# Correlation length and entanglement limits of a matrix product state

## The transfer matrix

A uniform matrix product state (MPS) gives the configuration $n_1\dots n_N$ of an open chain the amplitude $u^\top A^{n_1}\cdots A^{n_N}v$. Here $n_j$ labels the state of cell $j$, $u$ and $v$ are boundary vectors, and the $A^n$ are $D\times D$ matrices, with $D$ the bond dimension.

Assume injectivity: products of some fixed length span all $D\times D$ matrices. By the Perron–Frobenius theorem for positive maps, the transfer matrix

$$T=\sum_n A^n\otimes\bar A^n$$

has one simple, positive eigenvalue of largest modulus. Scale it so that $1=\lambda_1>|\lambda_2|\ge\dots$, with leading eigenvectors normalised to $(L|R)=1$.

For a number-conserving one-cell operator $O$, define $T_O=\sum_{n,m}\langle m|O|n\rangle A^n\otimes\bar A^m$. In the infinite chain, two such operators $r\ge1$ cells apart obey $\langle O_0P_r\rangle=(L|T_OT^{r-1}T_P|R)$. For diagonalisable $T$, the $\lambda_1$ term is $\langle O\rangle\langle P\rangle$. Subtracting it leaves the connected correlation

$$C(r)=\sum_{k=2}^{D^2}c_k\lambda_k^{r-1},\qquad \xi=-\frac1{\ln|\lambda_2/\lambda_1|}.$$

There are at most $D^2-1$ exponentials, none decaying more slowly than $e^{-r/\xi}$, and $\xi$, counted in cells, is finite. For nondiagonalisable $T$, Jordan blocks add polynomial prefactors.

- **Smallest bond dimension.** For $D=1$ the sum is empty.
- **Nearly degenerate eigenvalues.** For $|\lambda_2|=1-\epsilon$, expanding the logarithm gives $\xi=1/\epsilon-1/2+O(\epsilon)$.
- **Distance.** If $|\lambda_3|<|\lambda_2|$ and $|c_3|>|c_2|>0$, the slower term overtakes the faster at $r=1+\ln|c_3/c_2|/\ln|\lambda_2/\lambda_3|$.

Cutting one bond writes the state as a sum of $D$ left–right products. At most $D$ Schmidt weights $p_s$ are then nonzero, so the entanglement entropy obeys

$$S=-\sum_s p_s\ln p_s\le\ln D.$$

## A model of polyacetylene

Take a half-filled Hückel chain without electron repulsion, and treat one of its two independent spins. Cell $j$, of length $\ell$, holds carbon orbitals $a_j$ and $b_j$. The hopping is $-t_2$ inside a cell and $-t_1$ between $b_j$ and $a_{j+1}$, with $t_{1,2}=t(1\pm\delta)$, $t>0$ and $0<\delta<1$.

Dimensional analysis makes each energy $t$ times a function of $\delta$, and each length $\ell$ times a function of $\delta$.

With $\kappa=t_2/t_1$ and wave number $q$ per cell, the bands are $\pm t_1|1+\kappa e^{iq}|$: a semiconductor with gap $E_g=4t\delta$. In the filled band the amplitude ratio of $a_{j+1}$ to $b_j$ is $\sqrt{(1+\kappa e^{iq})/(1+\kappa e^{-iq})}$. Its Fourier coefficients give the one-electron correlations, and its branch point at $e^{iq}=-\kappa$ sets their decay length $\xi_H$. Averaging the band gives the energy per cell $U_H$:

$$\xi_H=\frac1{\ln(1/\kappa)},\qquad U_H=-\frac{4t}{\pi}\,\mathrm E(1-\delta^2),$$

where $\mathrm E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$.

## An MPS with D = 2

As a trial state, fill one orbital $xa_j+b_j+a_{j+1}+xb_{j+1}$ per strong bond, with $0<x<1$. Let the bond index record whether that electron sits in the left or right cell. With $w=1-x^2$, the empty, singly occupied and doubly occupied cells have

$$A^0=\tfrac1{\sqrt2}\begin{pmatrix}0&1\\0&0\end{pmatrix},\quad A^a=\tfrac1{\sqrt2}\begin{pmatrix}x&0\\0&1\end{pmatrix},$$

$$A^b=\tfrac1{\sqrt2}\begin{pmatrix}1&0\\0&x\end{pmatrix},\quad A^{ab}=\tfrac1{\sqrt2}\begin{pmatrix}0&0\\w&0\end{pmatrix}.$$

These span all $2\times2$ matrices, and $T$ has eigenvalues $1,x,x,x^2$. Written as matrices, its leading eigenvectors are $L=\mathrm{diag}(w,1)/2w$ and $R=\mathrm{diag}(1,w)$. The Schmidt weights are the eigenvalues of $LR$, both $1/2$, so $S=\ln2$ saturates the bound.

For the cell's excess electron number, $T_O$ maps $|R)$ onto the eigenvector of $x^2$, giving $C(r)=-w^2x^{2r-2}/4$. Charge correlations therefore decay over $\xi/2$: the coefficients of the slower terms vanish.

The amplitude ratio is now $(1+xe^{iq})/(1+xe^{-iq})$. Its geometric series gives

$$\langle a_j^\dagger b_j\rangle=\frac x2,\qquad \langle b_j^\dagger a_{j+r}\rangle=\frac w2(-x)^{r-1},$$

so one-electron correlations decay over $\xi$ itself. The energy per cell, $U=-t_1(1-x^2)-t_2x$, is lowest at $x=\kappa/2$, where

$$U=-t_1\left(1+\frac{\kappa^2}4\right),\qquad \boxed{\frac1\xi=\frac1{\xi_H}+\ln2}$$

## Limits and crossover

**Weak alternation, $\delta\to0$.** Since $\ln(1/\kappa)=2\delta+2\delta^3/3+\dots$,

$$\xi_H=\frac1{2\delta}\left(1-\frac{\delta^2}3+\dots\right),\qquad \xi=\frac1{\ln2}-\frac{2\delta}{(\ln2)^2}+\dots$$

The Hückel length diverges as $2t/E_g$ while the MPS length saturates. Using $\mathrm E(1-\delta^2)=1+O(\delta^2\ln\delta)$, the energy error is $U-U_H=t(4/\pi-5/4-\delta/4+\dots)$.

**Strong alternation, $\kappa\to0$.** Both lengths vanish, with $\xi=\xi_H(1-\xi_H\ln2+\dots)$. Binomial expansion of the band gives $U_H=-t_1(1+\kappa^2/4+\kappa^4/64+\dots)$, so the leading error is $t_1\kappa^4/64$.

**Crossover.** The two terms of $1/\xi$ are equal at $\kappa=1/2$, or $\delta=1/3$. For $\delta<1/3$, the $\ln2$ imposed by the trial state is the larger term.

Assume $t$ = 2.5 eV, $\ell$ = 0.25 nm and $\delta$ = 0.1 for the polyacetylene model, with three further assumed alternations for comparison. All results are the model's.

| $\delta$ | $E_g$ (eV) | $\xi_H\ell$ (nm) | $\xi\ell$ (nm) | Energy error (% of $\lvert U_H\rvert$) |
|---|---|---|---|---|
| 0.01 | 0.100 | 12.5 | 0.351 | 1.65 |
| 0.1 | 1 | 1.25 | 0.280 | 0.735 |
| 1/3 | 3.33 | 0.361 | 0.180 | 0.0982 |
| 0.6 | 6 | 0.180 | 0.120 | 0.00611 |

At $\delta$ = 0.1 the energy error is below 1%, yet the correlation length is too short by a factor of 4.45. A small energy error thus does not imply a correct correlation length.

The MPS length $\xi\ell$ levels off at $\ell/\ln2$ = 0.361 nm as the alternation weakens, while the Hückel length $\xi_H\ell$ keeps growing as $\ell/2\delta$. Both are plotted against $\delta$ on logarithmic axes, with $\ell$ = 0.25 nm held fixed. They differ by a factor of 2 at the crossover $\delta=1/3$ and draw closer at stronger alternation.

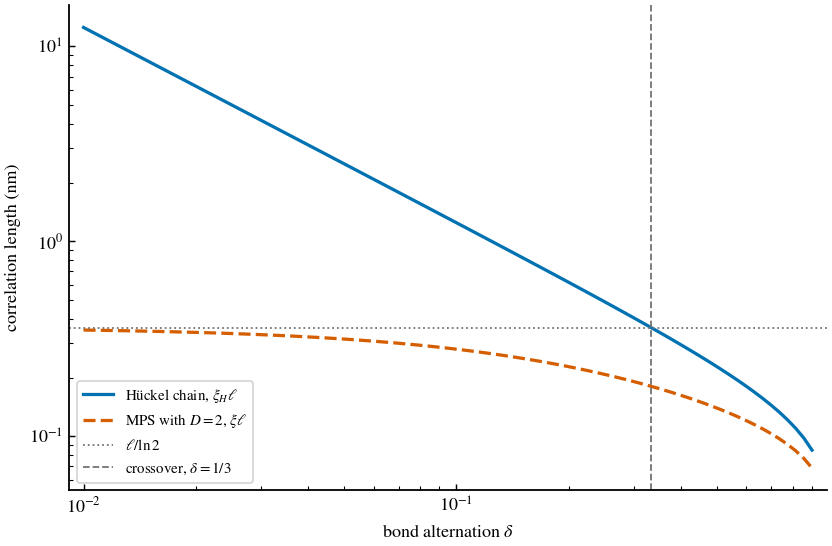

## From chain to strip

Run an MPS along a strip of width $W$, so that a transverse cut severs one bond. Assume an area law $S=\alpha W$, with $\alpha$ an inverse length. Then $S\le\ln D$ requires

$$D\ge e^{\alpha W}.$$

For $\alpha W\ll1$ the bound is $1+\alpha W+\dots$, which $D=2$ meets up to the crossover width $\ln2/\alpha$. Each further $\ln2/\alpha$ doubles the bound. For example, $M$ uncoupled copies of the trial chain, with both spins and cut through their strong bonds, have $S=M\ln4$ and need $D\ge4^M$.

For a model two-dimensional transistor channel with an assumed $\alpha$ = 1 nm$^{-1}$, the crossover width is 0.693 nm. The bound is 148 at $W$ = 5 nm and 4.85 × 10⁸ at 20 nm. A budget of $D$ = 10000 restricts the width to $W\le\ln D/\alpha$ = 9.21 nm, and doubling that limit requires squaring $D$.